**Student:** Take the outer corona of a tin plasma with electron density $n_e$ = 10¹⁷ cm⁻³. You say that its steady charge distribution does not depend on $n_e$. More electrons ionise more ions, so how can that be?

**Lecturer:** They also recombine more ions. The claim needs stated premises, so here is the model. Let $N_z$ be the number density of ions of charge $z$, with $z=0,\dots,Z$, where $Z$ is the nuclear charge. The processes are:

- collisional ionisation, $z\to z+1$, at the rate $n_e S_z N_z$ per volume;
- radiative recombination, $z+1\to z$, at the rate $n_e\alpha^{r}_{z+1}N_{z+1}$;
- dielectronic recombination, $z+1\to z$, at the rate $n_e\alpha^{d}_{z+1}N_{z+1}$. The captured electron excites a bound one, and photon emission then stabilises the ion.

Each recombination coefficient carries the charge *before* recombination. Write $\alpha_z=\alpha^r_z+\alpha^d_z$.

**Student:** Could the coefficients themselves hide a density?

**Lecturer:** The premises exclude it. The free electrons are Maxwellian at temperature $T$. Ions start each process in the ground level, and a recombined ion returns there before its next collision. Then $S_z$ and $\alpha_z$ are functions of $T$ for the given element. We also assume steps of one charge, no photoionisation, no three-body recombination and no net transport of ions. The claim for the steady state is

$$\frac{N_{z+1}}{N_z}=\frac{S_z(T)}{\alpha^r_{z+1}(T)+\alpha^d_{z+1}(T)} .$$

## First derivation: flux through a cut

**Student:** Steady state means that gains equal losses for each charge. But charge $z$ exchanges ions with both neighbours. Why should each pair balance separately?

**Lecturer:** That needs proof. The balance for one charge is

$$\frac{dN_z}{dt}=n_e\left[S_{z-1}N_{z-1}-(S_z+\alpha_z)N_z+\alpha_{z+1}N_{z+1}\right],$$

where terms leading outside the range are zero: $S_{-1}=\alpha_0=S_Z=\alpha_{Z+1}=0$. Define the net upward flux between $z$ and $z+1$,

$$J_z=n_e\left(S_zN_z-\alpha_{z+1}N_{z+1}\right),$$

so that $dN_z/dt=J_{z-1}-J_z$, with $J_{-1}=0$. Now add the equations for charges $0$ to $k$, where $k<Z$. The inner fluxes cancel in pairs:

$$\frac{d}{dt}\sum_{z=0}^{k}N_z=-J_k .$$

In the steady state the left side is zero, so $J_k=0$ for every $k$. Hence

$$n_eS_kN_k=n_e\alpha_{k+1}N_{k+1}.$$

Dividing by $n_e\alpha_{k+1}N_k$, with all three factors positive, gives the claimed ratio.

**Student:** So a steady circulation is impossible because the charges form a line?

**Lecturer:** Yes. An ion crossing the cut upward can return below it by the same step alone, and a steady population below the cut requires equal crossings both ways.

## Second derivation: the null vector from determinants

**Student:** Can you get there without setting any flux to zero?

**Lecturer:** Collect the populations in a column vector $\mathbf N$. The rate equations become

$$\frac{d\mathbf N}{dt}=n_eA\mathbf N,$$

with entries

$$A_{z,z}=-(S_z+\alpha_z),\quad A_{z+1,z}=S_z,\quad A_{z,z+1}=\alpha_{z+1},$$

and zeros elsewhere. For $n_e>0$ the steady state obeys $A\mathbf N=0$. Each column of $A$ sums to zero because ions are conserved, so $\det A=0$.

Let $w_z$ be the determinant left after deleting row $z$ and column $z$. The remaining matrix splits into a block $L_z$ for charges below $z$ and a block $U_z$ for charges above it, so $w_z=\det L_z\,\det U_z$. An empty block has determinant 1.

**Student:** Those determinants look messy.

**Lecturer:** Add all rows of $L_z$ to its last row, which leaves the determinant unchanged. The last row becomes $(0,\dots,0,-S_{z-1})$, since the one missing entry in the column sums is the step from $z-1$ to $z$. Expanding along that row gives

$$\det L_z=-S_{z-1}\det L_{z-1}=(-1)^z\prod_{j=0}^{z-1}S_j .$$

In $U_z$, add all rows to the first, which becomes $(-\alpha_{z+1},0,\dots,0)$. Hence

$$\det U_z=-\alpha_{z+1}\det U_{z+1}=(-1)^{Z-z}\prod_{j=z+1}^{Z}\alpha_j .$$

Together,

$$w_z=(-1)^Z\prod_{j=0}^{z-1}S_j\prod_{j=z+1}^{Z}\alpha_j .$$

**Student:** Why are these numbers the populations?

**Lecturer:** Take all $S_0,\dots,S_{Z-1}$ and $\alpha_1,\dots,\alpha_Z$ positive. Then $w_z\neq0$, so $A$ has rank $Z$, and its left and right null spaces are each one-dimensional. The adjugate matrix obeys

$$\operatorname{adj}(A)\,A=A\,\operatorname{adj}(A)=(\det A)\,I=0 .$$

By the first product, each row of $\operatorname{adj}(A)$ is a left null vector. The column sums show that $(1,\dots,1)$ spans that space, so all entries in row $z$ are equal. The diagonal entry is $w_z$, so they all equal $w_z$. By the second product, each column is a right null vector, and each column is $(w_0,\dots,w_Z)^{\mathsf T}$. Therefore $N_z=c\,w_z$ with one constant $c$, and

$$\frac{N_{z+1}}{N_z}=\frac{w_{z+1}}{w_z}=\frac{S_z}{\alpha_{z+1}} .$$

## A model with four charges

**Student:** Show me numbers.

**Lecturer:** Restrict a model ion to charges 9 to 12. Both proofs hold with these end charges in place of $0$ and $Z$. The coefficients below are assumed values at one fixed temperature, in cm³/s, so the results belong to the model and not to tin.

| Step | $S_z$ | $\alpha^r_{z+1}$ | $\alpha^d_{z+1}$ | $N_{z+1}/N_z$ |
|---|---|---|---|---|
| 9 ↔ 10 | 4.00 × 10⁻¹¹ | 2.00 × 10⁻¹² | 1.00 × 10⁻¹¹ | 3.33 |
| 10 ↔ 11 | 2.00 × 10⁻¹¹ | 2.50 × 10⁻¹² | 1.50 × 10⁻¹¹ | 1.14 |
| 11 ↔ 12 | 8.00 × 10⁻¹² | 3.00 × 10⁻¹² | 2.00 × 10⁻¹¹ | 0.348 |

Multiplying the ratios up the chain and normalising the sum to one gives the fractions 0.106, 0.352, 0.402 and 0.140 for charges 9 to 12. The mean charge is 10.6.

**Student:** I never used 10¹⁷ cm⁻³. Does the density do nothing?

**Lecturer:** It sets the pace. At constant $n_e$ and $T$,

$$\mathbf N(t)=\exp(n_et\,A)\,\mathbf N(0),$$

so density and time enter as the product $n_et$. Start with every model ion at charge 9. After 10 ns the fraction still at charge 9 is 0.961, far from the steady 0.106. After 10000 ns it is 0.106. Ten times the density gives the same sequence in one tenth of the time, with the same end point.

At 10¹⁷ cm⁻³ and at ten times that density, the fraction still at charge 9 falls to the same steady value, only sooner in the denser plasma. Both curves start with every model ion at charge 9 and use the coefficients of the table. On the logarithmic time axis they have the same shape, shifted by a factor of ten.

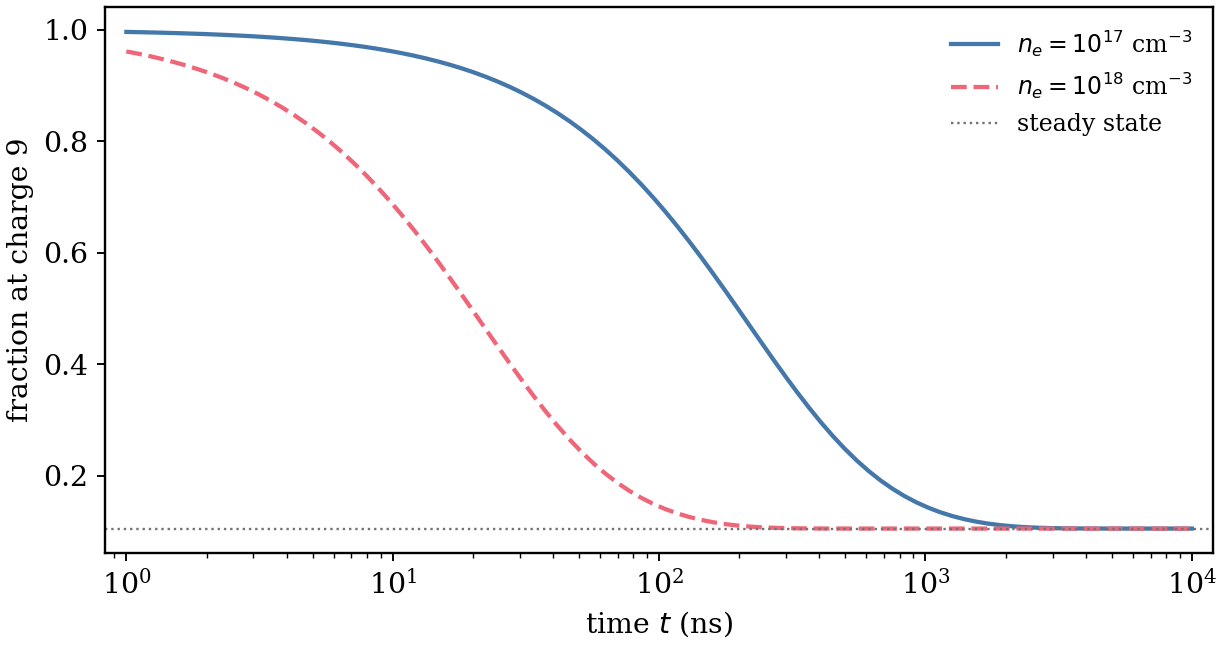

**Student:** But $n_e$ depends on the charge distribution through neutrality. Isn't that circular?

**Lecturer:** No. Neutrality fixes the value of $n_e$, but any positive value multiplies the whole of $A\mathbf N$ and leaves the condition $A\mathbf N=0$ unchanged.

**Student:** And if I restore the processes you left out?

**Lecturer:** Let photoionisation have the rate $\Gamma_zN_z$ and three-body recombination the rate $n_e^2\beta_{z+1}N_{z+1}$. Setting the flux through the cut to zero now gives

$$\frac{N_{z+1}}{N_z}=\frac{S_z+\Gamma_z/n_e}{\alpha_{z+1}+n_e\beta_{z+1}} .$$

Density returns in both places. The coronal ratio follows when $\Gamma_z/n_e\ll S_z$ and $n_e\beta_{z+1}\ll\alpha_{z+1}$. The value of $n_e$ alone cannot establish either condition.

## What each route assumes

**Student:** Then which assumptions belong to which proof?

**Lecturer:** Both use the premises stated at the start: coefficients set by $T$, the three listed processes, single-charge steps, no net transport and a steady state with $n_e>0$.

- **The flux route** also needs $\alpha_{z+1}>0$ and $N_z>0$ for the ratio being formed.
- **The determinant route** also needs positive coefficients for every step inside the chain. It delivers all populations together, up to the total number of ions.

**Student:** So "temperature alone" means temperature for a given element, under those premises.

**Lecturer:** Yes. With $R_j=S_j/\alpha_{j+1}$, the fraction at charge $z$ is

$$f_z=\frac{\prod_{j=0}^{z-1}R_j(T)}{\sum_{k=0}^{Z}\prod_{j=0}^{k-1}R_j(T)},$$

where an empty product is 1. Neither $n_e$ nor the total ion density appears in it.